\section*{Exaltation of nickel deposition by simultaneous proton discharge}

I want the limiting flux of every cation when several cations discharge together from a solution with one inert anion. I then compare the nickel flux with and without proton discharge.

\subsection*{Premises and sign conventions}

The cathode is at $x=0$, and the outer edge of a stagnant film is at $x=\delta$. I count a cation flux $N_i$ as positive when it runs towards the cathode. My premises are:
\begin{itemize}
\item The state is steady and one-dimensional, at uniform temperature $T$. There is no convection inside the film, and $\delta$ is fixed.
\item The solution is dilute and ideal, with constant diffusivities $D_i$ and mobilities given by the Nernst--Einstein relation.
\item The film is electroneutral, and no homogeneous reactions occur in it.
\item The cations have charge numbers $z_i>0$ and concentrations $b_i>0$ at $x=\delta$. The single anion has charge number $-m$, with $m>0$, and does not react at the cathode.
\item Every cation discharges at its limiting rate, so $c_i\to0$ as $x\to0$. The discharge products are uncharged.
\end{itemize}

With $\phi=F\Phi/(RT)$, where $\Phi$ is the electric potential, the Nernst--Planck equation reads
\begin{equation}
N_i=D_i\left(\frac{dc_i}{dx}+z_i c_i\frac{d\phi}{dx}\right).
\label{np}
\end{equation}
Without homogeneous reactions, steady conservation makes each $N_i$ independent of $x$. As the reference I take pure diffusion: the same film and the same end concentrations, but no field. The profile is then linear, and
\begin{equation}
N_i^{\mathrm{diff}}=\frac{D_i b_i}{\delta}.
\label{diff}
\end{equation}

\subsection*{The anion fixes the field}

The anion flux vanishes at the cathode, hence throughout the film:
\begin{equation}
0=\frac{dc_-}{dx}-m c_-\frac{d\phi}{dx}.
\end{equation}
I set $\phi(\delta)=0$, $C=c_-(\delta)$ and $y=c_-/C$. Integration gives
\begin{equation}
y=e^{m\phi},\qquad \frac{d\phi}{dx}=\frac{1}{m y}\frac{dy}{dx}.
\label{field}
\end{equation}
So $y>0$ for $x>0$, and $y(\delta)=1$. Electroneutrality, $\sum_i z_i c_i=m c_-$, makes $y\to0$ at the cathode, because all cation concentrations vanish there.

I write $r_i=z_i/m$, $\lambda_i=1+r_i$ and $a_i=N_i/D_i$. Putting \eqref{field} into \eqref{np} gives
\begin{equation}
a_i=\frac{dc_i}{dx}+r_i\frac{c_i}{y}\frac{dy}{dx},
\qquad\text{or}\qquad
\frac{d}{dx}\left(c_i y^{r_i}\right)=a_i y^{r_i}.
\label{ai}
\end{equation}
The product $c_i y^{r_i}$ is zero at the cathode and $b_i$ at the film edge. Integrating over the film,
\begin{equation}
b_i=a_i\int_0^\delta y^{r_i}\,dx,
\label{integral}
\end{equation}
so every $a_i$ is positive.

\subsection*{The cation proportions are constant across the film}

I don't want to assume linear profiles, so I follow the share of the positive charge that each cation carries:
\begin{equation}
p_i=\frac{r_i c_i}{C y},\qquad \sum_i p_i=1,\qquad 0\le p_i\le1 .
\end{equation}
I insert $c_i=C y p_i/r_i$ into \eqref{ai} and multiply by $r_i/C$:
\begin{equation}
\frac{r_i a_i}{C}=\lambda_i p_i\frac{dy}{dx}+y\frac{dp_i}{dx}.
\label{share}
\end{equation}
Summing over $i$ removes the last term, since $\sum_i p_i$ is constant. With $A=\sum_j r_j a_j>0$,
\begin{equation}
\frac{A}{C}=\frac{dy}{dx}\sum_j\lambda_j p_j .
\label{sum}
\end{equation}
The sum on the right is positive, so $y$ increases strictly with $x$. I may therefore use $\tau=\ln y$ as the independent variable. It runs from $-\infty$ at the cathode to $0$ at the film edge. Dividing \eqref{share} by $dy/dx$ and using \eqref{sum},
\begin{equation}
\frac{dp_i}{d\tau}=q_i\sum_j\lambda_j p_j-\lambda_i p_i,
\qquad q_i=\frac{r_i a_i}{A},\qquad \sum_i q_i=1 .
\label{flow}
\end{equation}
This linear system has the stationary point
\begin{equation}
p_i^*=\frac{q_i/\lambda_i}{\sum_j q_j/\lambda_j}.
\end{equation}
The deviations $e_i=p_i-p_i^*$ obey the same linear equations, with $\sum_i e_i=0$. I now define
\begin{equation}
V=\frac12\sum_i\frac{\lambda_i e_i^2}{q_i},\qquad W=\sum_i\lambda_i e_i .
\end{equation}
Differentiating and using $\sum_i q_i=1$,
\begin{equation}
\frac{dV}{d\tau}=W^2-\sum_i\frac{(\lambda_i e_i)^2}{q_i}
=-\sum_i q_i\left(\frac{\lambda_i e_i}{q_i}-W\right)^2\le0 .
\label{lyap}
\end{equation}
Equality requires $\lambda_i e_i=q_i W$ for every $i$. All nonzero $e_i$ would then have the same sign, and since they sum to zero, every $e_i$ vanishes. The right side of \eqref{lyap} is thus a negative definite quadratic form on the space $\sum_i e_i=0$. Hence there is a constant $k>0$ with $dV/d\tau\le-kV$.

Suppose $V(\tau_1)>0$ at some $\tau_1$. Going towards the cathode, $\tau<\tau_1$, this inequality gives
\begin{equation}
V(\tau)\ge V(\tau_1)e^{k(\tau_1-\tau)},
\end{equation}
which grows without bound as $\tau\to-\infty$. But $V$ is bounded, because every $p_i$ lies between 0 and 1. So $V=0$ throughout, and the shares $p_i$ are constant. Matching at $x=\delta$ gives
\begin{equation}
c_i=b_i y .
\end{equation}

\subsection*{The limiting fluxes}

With constant $p_i$, \eqref{sum} makes $dy/dx$ constant. Since $y(0)=0$ and $y(\delta)=1$,
\begin{equation}
y=\frac{x}{\delta},\qquad c_i=b_i\frac{x}{\delta},\qquad
\frac{d\phi}{dx}=\frac{1}{m x}.
\end{equation}
The field grows as $1/x$ while each concentration falls as $x$, so their product is constant. Equation \eqref{np} becomes
\begin{equation}
N_i=D_i\left(\frac{b_i}{\delta}+\frac{z_i b_i}{m\delta}\right)
=\left(1+\frac{z_i}{m}\right)\frac{D_i b_i}{\delta}.
\label{result}
\end{equation}
Comparison with \eqref{diff} gives the result:
\begin{equation}
\boxed{\;\frac{N_i}{N_i^{\mathrm{diff}}}=1+\frac{z_i}{|z_-|}\;}
\qquad (|z_-|=m).
\end{equation}
Neither the proportions $b_i$ nor the diffusivities of the other cations enter this factor. As a check, \eqref{integral} with $y=x/\delta$ gives $b_i=a_i\delta/(1+r_i)$, which is \eqref{result} again.

\subsection*{What proton discharge adds to the nickel flux}

For Ni$^{2+}$ and H$^+$ with Cl$^-$, the factors are $1+2=3$ for nickel and $1+1=2$ for protons. To isolate the effect of proton discharge, I need the nickel limiting flux in the same film when protons do not discharge. I keep the other premises, but replace $c_{\mathrm H}(0)=0$ by $N_{\mathrm H}=0$.

Equation \eqref{ai} with $a_{\mathrm H}=0$ and $r_{\mathrm H}=1$ gives $c_{\mathrm H}y=b_{\mathrm H}$. Let $s^2=b_{\mathrm H}/C$, with $0<s<1$. Electroneutrality then gives
\begin{equation}
c_{\mathrm{Ni}}=\frac C2\left(y-\frac{s^2}{y}\right),
\qquad b_{\mathrm{Ni}}=\frac C2(1-s^2).
\label{nip}
\end{equation}
At the nickel limit $c_{\mathrm{Ni}}(0)=0$, so $y(0)=s$. The anion, and with it the proton, now keeps a finite concentration $sC$ at the cathode. With $r_{\mathrm{Ni}}=2$, \eqref{ai} becomes
\begin{equation}
a_{\mathrm{Ni}}=C\left(\frac32-\frac{s^2}{2y^2}\right)\frac{dy}{dx}.
\end{equation}
I integrate over the film, from $y=s$ to $y=1$:
\begin{equation}
a_{\mathrm{Ni}}\delta=\frac C2\left(3-4s+s^2\right)
=\frac C2(1-s)(3-s).
\end{equation}
Dividing by $b_{\mathrm{Ni}}$ from \eqref{nip},
\begin{equation}
\frac{N_{\mathrm{Ni}}^{\mathrm{inert\,H}}}{N_{\mathrm{Ni}}^{\mathrm{diff}}}
=\frac{3-s}{1+s}.
\label{inert}
\end{equation}
The exaltation ratio, nickel flux with proton discharge over nickel flux without it, is therefore
\begin{equation}
G=\frac{3(1+s)}{3-s},\qquad
\frac{dG}{ds}=\frac{12}{(3-s)^2}>0 .
\label{gain}
\end{equation}
It rises from 1 as $s\to0$, where nickel is the dominant cation, to 3 as $s\to1$, where acid dominates. Inert protons screen the field that drives nickel by migration. Discharging protons are depleted along with nickel, and the full migration contribution returns.

\subsection*{Numbers for nickel in dilute hydrochloric acid}

I take a model solution with 10~mol\,m$^{-3}$ Ni$^{2+}$ and 50~mol\,m$^{-3}$ H$^+$ at the film edge. Chloride is the sole anion, so electroneutrality sets $C=70$~mol\,m$^{-3}$. I assume complete dissociation, no nickel complexes or hydroxide, and no discharge of water. I also assume $D_{\mathrm{Ni}}=700$~$\mu$m$^2$\,s$^{-1}$, $D_{\mathrm H}=9000$~$\mu$m$^2$\,s$^{-1}$ and $\delta=50$~$\mu$m. The current densities below belong to this model. I quote them as positive cathodic magnitudes, $i_i=z_iFN_i$.

Pure diffusion of nickel would give
\begin{equation}
i_{\mathrm{Ni}}^{\mathrm{diff}}=\frac{2FD_{\mathrm{Ni}}b_{\mathrm{Ni}}}{\delta}
=27.0\ \mathrm{A\,m^{-2}} .
\end{equation}
With inert protons, $s=0.845$, and \eqref{inert} gives a factor of 1.17, hence 31.6~A\,m$^{-2}$. When both cations discharge at their limits, \eqref{result} gives
\begin{equation}
i_{\mathrm{Ni}}=3\,i_{\mathrm{Ni}}^{\mathrm{diff}}
=81.0\ \mathrm{A\,m^{-2}},\qquad
i_{\mathrm H}=\frac{2FD_{\mathrm H}b_{\mathrm H}}{\delta}
=1740\ \mathrm{A\,m^{-2}} .
\end{equation}
Proton discharge thus multiplies the limiting rate of nickel deposition by $G=2.57$. Nickel's share of the cathodic current meanwhile falls from 100\% to 4.46\%: the metal deposits faster, but most of the charge goes to hydrogen.

With discharging protons the limiting nickel current stays level as acid is added, whereas with inert protons it falls from near that level towards the pure-diffusion value. The curves show $i_{\mathrm{Ni}}$ against $b_{\mathrm H}$ at fixed $b_{\mathrm{Ni}}=10$~mol\,m$^{-3}$, $D_{\mathrm{Ni}}=700$~$\mu$m$^2$\,s$^{-1}$ and $\delta=50$~$\mu$m, with chloride balancing the charge. The vertical line marks the model solution, where the upper two curves differ by the factor $G=2.57$.

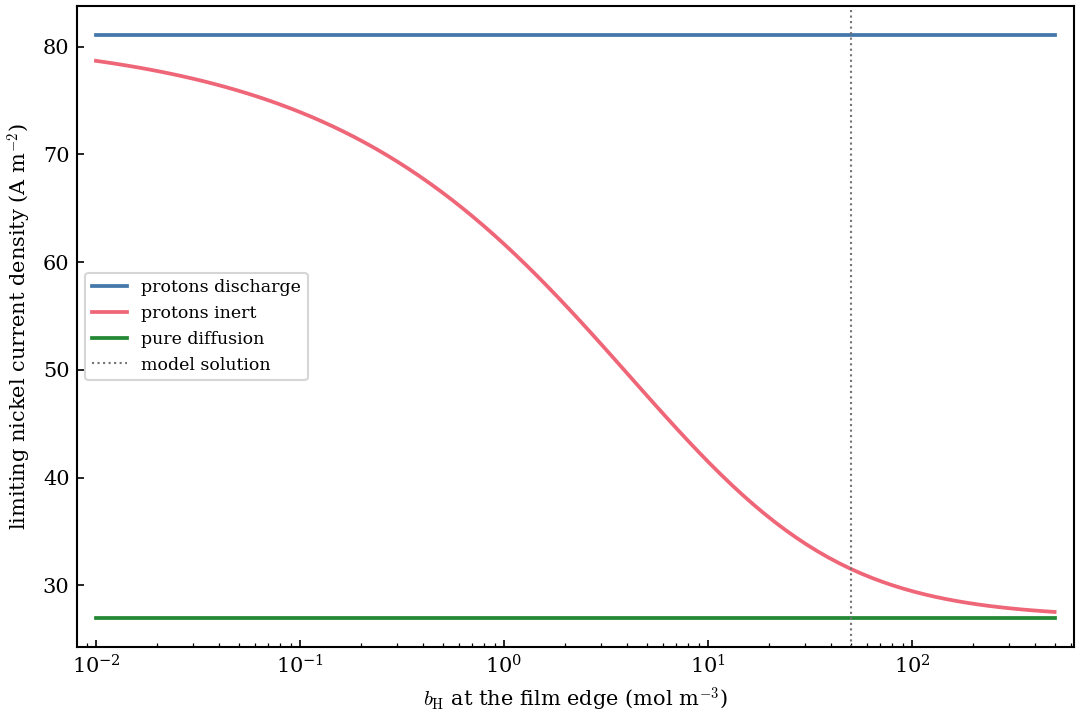

